## Contact resistance and the overestimate of mobility from transconductance

An n-channel thin-film transistor has a mobility that rises with the local carrier density. The usual extraction formulas then return more than this mobility: $(1+g)\mu$ in the linear regime and $(1+g/2)\mu$ in saturation. The linear factor assumes that neither the source nor the drain contact drops voltage; the saturation factor assumes this of the source contact. This section locates these assumptions, drops them, and derives the first correction in each regime.

### Model and conventions

Let $U=V_G-V_T$ be the gate overdrive, with $V_G$ and $V_D$ measured from the external source terminal and $V_T$ constant. The channel has width $W$, fixed length $L$ and gate capacitance per area $C$. In the gradual-channel approximation, with drift current alone, the sheet charge at channel potential $V$ has magnitude $C(U-V)$. The mobility at that point is

$$\mu_{\rm loc}=K\,(U-V)^g,\qquad g>0 .$$

The reference mobility in both regimes is $\mu=KU^g$. The two extraction formulas are

$$\mu_{\rm lin}=\frac{L}{WCV_D}\frac{\partial I_D}{\partial V_G}\quad(V_D\to0),\qquad
\mu_{\rm sat}=\frac{2L}{WC}\left(\frac{\partial\sqrt{I_D}}{\partial V_G}\right)^2 .$$

The derivatives are taken at fixed $V_D$.

### Where the assumptions enter

Current continuity gives $I_D\,dx=WCK(U-V)^{1+g}\,dV$. Integration along the channel needs the potentials at its two ends. If the contacts drop no voltage, these are $0$ and $V_D$. With $\beta=WCK/L$,

$$I_D=\frac{\beta}{2+g}\left[U^{2+g}-(U-V_D)^{2+g}\right].$$

For $V_D\to0$ this becomes $I_D=\beta U^{1+g}V_D$, and differentiation gives $\mu_{\rm lin}=(1+g)\mu$. In saturation the charge at the drain end vanishes, so $I_D=\beta U^{2+g}/(2+g)$ and

$$\mu_{\rm sat}=\frac{2K}{2+g}\left(1+\frac g2\right)^2U^g=\left(1+\frac g2\right)\mu .$$

The assumptions therefore enter through the limits of integration.

Now let the contacts have constant resistances $R_S$ and $R_D$. The end potentials become $I_DR_S$ and $V_D-I_DR_D$, and the current obeys the implicit equation

$$I_D=\frac{\beta}{2+g}\left[(U-I_DR_S)^{2+g}-(U-V_D+I_DR_D)^{2+g}\right].$$

### Correction in the linear regime

Define the channel conductance without contacts, $G=\beta U^{1+g}$, and the total contact resistance $R=R_S+R_D$. To first order in $V_D$, and hence in $I_D$, the implicit equation reads $I_D=G\,(V_D-I_DR)$. Thus

$$I_D=\frac{GV_D}{1+GR},\qquad
\frac{\partial I_D}{\partial V_G}=\frac{V_D}{(1+GR)^2}\frac{dG}{dU}.$$

Since $dG/dU=(1+g)\beta U^g$,

$$\frac{\mu_{\rm lin}}{\mu}=\frac{1+g}{(1+GR)^2}=(1+g)\left[1-2GR+O\big((GR)^2\big)\right].$$

The current is reduced by one factor $1+GR$, the transconductance by two.

### Correction in saturation

When $V_D-I_DR_D\ge U$, the drain-end term is absent and $R_D$ drops out. Let $u=U-I_DR_S$ be the overdrive at the source end of the channel. Then

$$I_D=\frac{\beta u^{2+g}}{2+g},\qquad U=u+R_SI_D,\qquad
\frac{dU}{du}=1+R_S\beta u^{1+g}.$$

The chain rule gives the slope of $\sqrt{I_D}$:

$$\frac{\partial\sqrt{I_D}}{\partial V_G}
=\sqrt{\frac{\beta}{2+g}}\;\frac{(1+g/2)\,u^{g/2}}{1+R_S\beta u^{1+g}} .$$

With $w=u/U$ and $r=GR_S$, squaring yields

$$\frac{\mu_{\rm sat}}{\mu}=\left(1+\frac g2\right)\frac{w^g}{(1+r\,w^{1+g})^2},\qquad
w=1-\frac{r\,w^{2+g}}{2+g}.$$

To first order $w=1-r/(2+g)$. The numerator contributes $-gr/(2+g)$ and the denominator $-2r$, so

$$\frac{\mu_{\rm sat}}{\mu}=\left(1+\frac g2\right)\left[1-\frac{4+3g}{2+g}\,GR_S+O\big((GR_S)^2\big)\right].$$

The first contribution is the lower mobility at the reduced overdrive. The second is the feedback of the source voltage drop on the gate control.

### Size in an amorphous silicon transistor

Take a model transistor of hydrogenated amorphous silicon with $g=$ 0.2 in both regimes, $W=$ 100 µm, $L=$ 10 µm and $U=$ 10 V. The assumed parameters are $C=$ 20 nF/cm², $\mu=$ 0.5 cm²/(V s) at this overdrive, $R_S=$ 20000 Ω and $R_D=$ 20000 Ω. The results below are those of this model.

The channel conductance is $G=WC\mu U/L=$ 1.00 × 10⁻⁶ Ω⁻¹, which gives $GR=$ 0.0400 and $GR_S=$ 0.0200. The first-order correction lowers the linear result by 8 percent and the saturation result by 4.18 percent. The ratios of extracted to reference mobility are:

| Regime | No contact resistance | First-order correction | Full resistance formula |
|---|---:|---:|---:|
| Linear | 1.20 | 1.104 | 1.109 |
| Saturation | 1.10 | 1.054 | 1.056 |

In the linear regime the overestimate falls from 20 percent to 10.4 percent at first order. In saturation it falls from 10 percent to 5.40 percent. The correction is thus comparable with the overestimate itself, although $GR$ is small compared with one.

### Loss of the constant factor

Without contact resistance, $\mu_{\rm lin}/\mu$ is independent of gate voltage. With it, the first-order correction grows as $U^{1+g}$, because $G$ does. The linear overestimate vanishes when

$$GR=\sqrt{1+g}-1 .$$

For the model transistor at the stated overdrive, this requires a total contact resistance of 9.54 × 10⁴ Ω. Above that value the linear formula underestimates the mobility.

The shape of the extracted curve changes as well. From $\mu_{\rm lin}\propto U^g/(1+GR)^2$,

$$\frac{d\ln\mu_{\rm lin}}{d\ln U}=g-\frac{2(1+g)GR}{1+GR}.$$

This vanishes at $GR=g/(2+g)$. The extracted linear mobility has its maximum there, while $\mu=KU^g$ continues to rise. With the assumed resistances held constant, the maximum lies at $U=$ 19.8 V.

The loss of the constant factor is seen when the extracted linear mobility, from the full resistance formula, is plotted against $U$ together with $\mu$ and $(1+g)\mu$, with $g=$ 0.2, $R_S=$ 20000 Ω, $R_D=$ 20000 Ω and the other parameters of the model transistor, including $K$, held fixed. At small overdrive $\mu_{\rm lin}$ lies close to $(1+g)\mu$, but it falls away from this curve as $U$ grows. Just beyond its maximum it crosses the still rising $\mu$, at $U=$ 20.6 V, and from there on the linear formula underestimates the mobility.

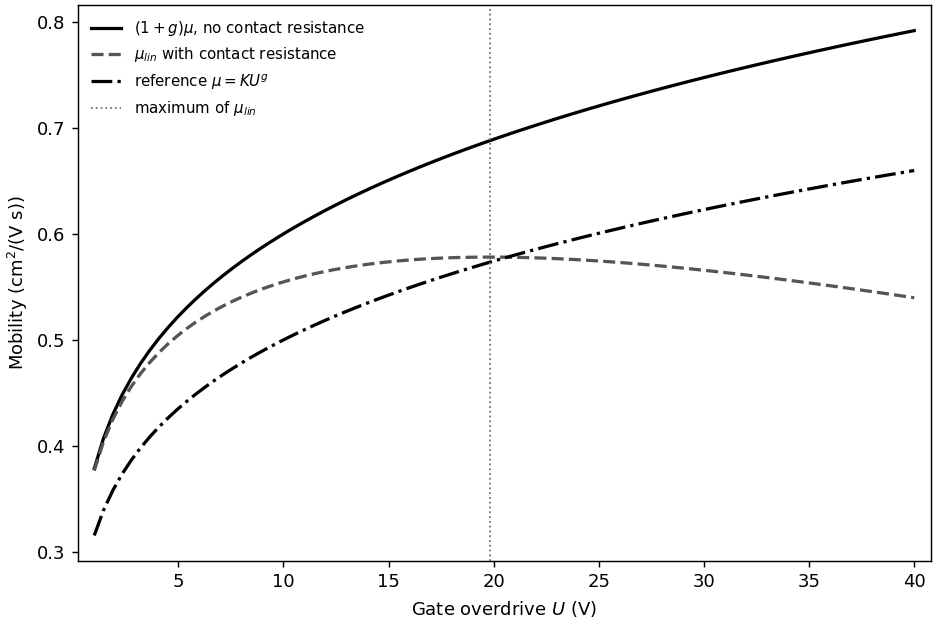

